# Worked problem: phosphorus lost from an uncapped germanium implant

A surface that removes every dopant atom reaching it drains an implant during annealing. This page derives the dose that stays in the solid and applies the result to a model of phosphorus in germanium at 600 °C.

## Problem

A germanium wafer carries a phosphorus implant and no cap. Depth $x$ is measured from the surface into the solid, which fills $x>0$. Before the anneal the concentration is

$$C_0(x)=\frac{\Phi}{\sqrt{2\pi}\,\sigma}\,\exp\!\left[-\frac{(x-R_p)^2}{2\sigma^2}\right],\qquad x>0 .$$

Here $\Phi$ is the area under the whole Gaussian, including the part that would lie at $x<0$. The dose in the solid is therefore slightly smaller than $\Phi$.

| Quantity | Symbol | Value |
|---|---|---|
| Area of the whole Gaussian | $\Phi$ | 10¹³ cm⁻² |
| Depth of the peak | $R_p$ | 30 nm |
| Standard deviation | $\sigma$ | 10 nm |
| Anneal temperature | | 600 °C |
| Short anneal | $t_1$ | 3600 s |
| Long anneal | $t_2$ | 36000 s |
| Diffusion coefficient at the anneal temperature (assumed) | $D$ | 10⁻¹⁵ cm²/s |

The model has these premises:

- Diffusion is one-dimensional, and $D$ depends on neither concentration nor time.
- Phosphorus that reaches the surface evaporates at once, so $C(0,t)=0$ for $t>0$.
- The germanium surface stays in place, and no phosphorus is created or bound inside the solid.
- The wafer is thick enough to be treated as a half-space.

Since $D$ is assumed, the numerical results belong to this model.

**Find:**

1. the retained dose $Q(t)=\int_0^\infty C(x,t)\,dx$ for a general initial profile;
2. the retained dose and the mean depth of the remaining phosphorus after $t_1$;
3. the time at which half of the initial dose has gone;
4. the long-time form of $Q$, and its error at $t_2$.

## Solution

### 1. Retained dose for a general profile

The concentration obeys

$$\frac{\partial C}{\partial t}=D\,\frac{\partial^2 C}{\partial x^2},\qquad C(0,t)=0,\qquad C(x,0)=C_0(x).$$

Let $C_0$ be non-negative, bounded and integrable. Continue it to negative $x$ as an odd function, $C_0(-x)=-C_0(x)$, and let this profile diffuse on the whole line. It stays odd, so it is zero at $x=0$ for every $t>0$. Its part at $x>0$ is the bounded solution of the half-space problem:

$$C(x,t)=\int_0^\infty C_0(x')\,G(x,x',t)\,dx',$$

$$G(x,x',t)=\frac{1}{\sqrt{4\pi Dt}}\left[e^{-(x-x')^2/(4Dt)}-e^{-(x+x')^2/(4Dt)}\right].$$

The first term is a unit source at $x'$. The second is its negative image at $-x'$.

To obtain the dose, integrate over $x$ first. With $\operatorname{erf}z=\frac{2}{\sqrt\pi}\int_0^z e^{-y^2}dy$, the two terms give

$$\frac12\left[1+\operatorname{erf}\frac{x'}{2\sqrt{Dt}}\right]\quad\text{and}\quad\frac12\left[1-\operatorname{erf}\frac{x'}{2\sqrt{Dt}}\right].$$

Their difference is the fraction of atoms from depth $x'$ that is still in the solid at time $t$. Renaming $x'$ as $x$ gives

$$\boxed{\,Q(t)=\int_0^\infty C_0(x)\,\operatorname{erf}\!\left(\frac{x}{2\sqrt{Dt}}\right)dx\,}$$

**Check by the surface flux.** For a unit source at $x'$, the outward flux at the surface is

$$D\left.\frac{\partial G}{\partial x}\right|_{x=0}=\frac{x'}{2\sqrt{\pi D}\,t^{3/2}}\,e^{-x'^2/(4Dt)}=-\frac{\partial}{\partial t}\operatorname{erf}\frac{x'}{2\sqrt{Dt}} .$$

The loss from the solid equals the flow through its surface, as conservation of atoms requires.

### 2. The implant after the short anneal

**A closed form for the Gaussian.** Extend the integral for $Q$ to the whole line, keeping the Gaussian itself at negative $x$, and call the result $\Phi E$. Regard $E$ as a function of $R_p$. Differentiating with respect to $R_p$ and integrating by parts moves the derivative onto the error function:

$$\frac{dE}{dR_p}=\int_{-\infty}^{\infty}\frac{e^{-(x-R_p)^2/(2\sigma^2)}}{\sqrt{2\pi}\,\sigma}\;\frac{e^{-x^2/(4Dt)}}{\sqrt{\pi Dt}}\,dx .$$

The second factor is twice a normalised Gaussian of variance $2Dt$. Variances add in a convolution, so the integral is twice a normalised Gaussian in $R_p$ with variance $\sigma^2+2Dt$. By symmetry $E=0$ at $R_p=0$. Integration from there gives

$$E(t)=\operatorname{erf}\!\left(\frac{R_p}{\sqrt{2\sigma^2+4Dt}}\right).$$

The extension added a negative contribution from $x<0$, which must be taken out again:

$$Q(t)=\Phi\,[E(t)+r(t)],\qquad r(t)=\int_0^\infty\frac{e^{-(x+R_p)^2/(2\sigma^2)}}{\sqrt{2\pi}\,\sigma}\operatorname{erf}\!\left(\frac{x}{2\sqrt{Dt}}\right)dx .$$

For $t>0$ the error function in $r$ lies between 0 and 1, hence

$$0<r(t)<\varepsilon,\qquad \varepsilon=\frac12\operatorname{erfc}\!\left(\frac{R_p}{\sqrt2\,\sigma}\right).$$

The same $\varepsilon$ is the fraction of the whole Gaussian that lies outside the solid. Here $\varepsilon$ = 0.00135, and the initial dose is

$Q_0=\Phi(1-\varepsilon)$ = 9.987 × 10¹² cm⁻².

**Numbers.** The product of diffusion coefficient and time is

$Dt_1$ = (10⁻¹⁵ cm²/s)(3600 s) = 3.60 × 10⁻¹² cm² = 360 nm².

The broadened length in the closed form is

$\sqrt{2\sigma^2+4Dt_1}$ = 40.5 nm.

The argument of the error function is then (30 nm)/(40.5 nm) = 0.741, and $E(t_1)$ = 0.7052. Numerical integration gives the correction $r(t_1)$ = 1.1 × 10⁻⁴. Thus

$Q(t_1)$ = (10¹³ cm⁻²)(0.7053) = **7.05 × 10¹² cm⁻²**.

This is a fraction 0.706 of the initial dose. The phosphorus that has evaporated amounts to 2.93 × 10¹² cm⁻².

**Mean depth.** Define the first moment $M_1=\int_0^\infty x\,C_0(x)\,dx$. Because $G$ is odd in $x$, the product $xG$ is even, and

$$\int_0^\infty xG\,dx=\frac12\int_{-\infty}^{\infty}xG\,dx=\frac12\,[x'-(-x')]=x' .$$

Each starting depth thus keeps its contribution to the first moment, so $\int_0^\infty xC(x,t)\,dx=M_1$ at all times. The dose falls while this moment stays fixed, and the mean depth $M_1/Q(t)$ rises.

For the truncated Gaussian,

$$M_1=\Phi\left[R_p(1-\varepsilon)+\frac{\sigma}{\sqrt{2\pi}}\,e^{-R_p^2/(2\sigma^2)}\right],$$

which gives $M_1$ = 3.00 × 10⁷ cm⁻¹. The mean depth is 30.0 nm before the anneal and **42.5 nm** after $t_1$.

### 3. Time to lose half of the dose

The condition $Q=Q_0/2$ reads $E+r=\frac12(1-\varepsilon)$. Since $0<r<\varepsilon$, the value of $E$ at that moment lies between two limits:

$$\frac12(1-3\varepsilon)<E<\frac12(1-\varepsilon).$$

For a given value of $E$, let $z$ be the root of $\operatorname{erf}z=E$. Solving $z=R_p/\sqrt{2\sigma^2+4Dt}$ for the time gives

$$t=\frac{R_p^2/z^2-2\sigma^2}{4D}.$$

The two limits, with lengths in nm and $D$ = 0.100 nm²/s, yield:

| Limit on $E$ | $z$ | $t$ |
|---|---|---|
| $\frac12(1-\varepsilon)$ | 0.4762 | 9423 s |
| $\frac12(1-3\varepsilon)$ | 0.4747 | 9486 s |

As $E$ falls with time, half of the dose has gone at a time **between 9423 s and 9486 s**.

### 4. Long-time form

For $y\ge0$ we have $1-y^2\le e^{-y^2}\le1$. Integration from 0 to $z$ gives, for $z\ge0$,

$$\frac{2}{\sqrt\pi}\left(z-\frac{z^3}{3}\right)\le\operatorname{erf}z\le\frac{2z}{\sqrt\pi}.$$

Put $z=x/(2\sqrt{Dt})$, multiply by $C_0(x)$ and integrate over depth. With the third moment $M_3=\int_0^\infty x^3C_0(x)\,dx$, assumed finite like $M_1$,

$$\frac{M_1}{\sqrt{\pi Dt}}\left[1-\frac{M_3}{12\,M_1Dt}\right]\le Q(t)\le\frac{M_1}{\sqrt{\pi Dt}} .$$

The bracket tends to 1 as $t$ grows, so

$$\boxed{\,Q(t)\to\frac{M_1}{\sqrt{\pi Dt}}\quad\text{for}\quad Dt\gg\frac{M_3}{12\,M_1}\,}$$

in the sense that the ratio of the two sides tends to 1. At long times an atom thus counts in proportion to its starting depth.

**Numbers.** For the long anneal $Dt_2$ = 3600 nm². Numerical integration of the profile gives $M_3/M_1$ = 1200 nm². The long-time form yields

$M_1/\sqrt{\pi Dt_2}$ = (3.00 × 10⁷ cm⁻¹)/(1.06 × 10⁻⁵ cm) = **2.82 × 10¹² cm⁻²**.

The full integral gives $Q(t_2)$ = 2.75 × 10¹² cm⁻². The long-time form is too high by a fraction 0.0269 of its own value, within the derived bound $M_3/(12M_1Dt_2)$ = 0.0278.

The long-time form lies above the full integral throughout the plotted range, and the two curves draw together as the anneal gets longer. Both are shown as fractions of the initial dose $Q_0$ against anneal time, with $R_p$ = 30 nm, $\sigma$ = 10 nm and $D$ = 10⁻¹⁵ cm²/s held fixed. The full integral crosses the horizontal line at the half-loss time bracketed in part 3.

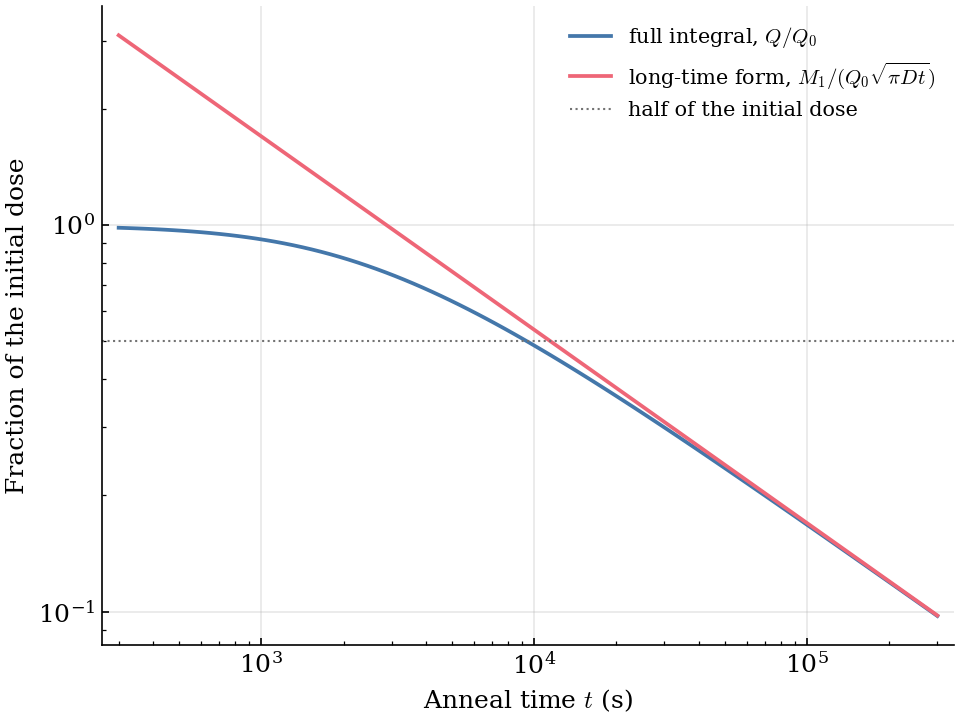

## Results side by side

| Anneal time | $Q$ from the full integral | $Q/Q_0$ | $M_1/\sqrt{\pi Dt}$ | Mean depth |
|---|---|---|---|---|
| 3600 s | 7.05 × 10¹² cm⁻² | 0.706 | 8.92 × 10¹² cm⁻² | 42.5 nm |
| 36000 s | 2.75 × 10¹² cm⁻² | 0.275 | 2.82 × 10¹² cm⁻² | 109 nm |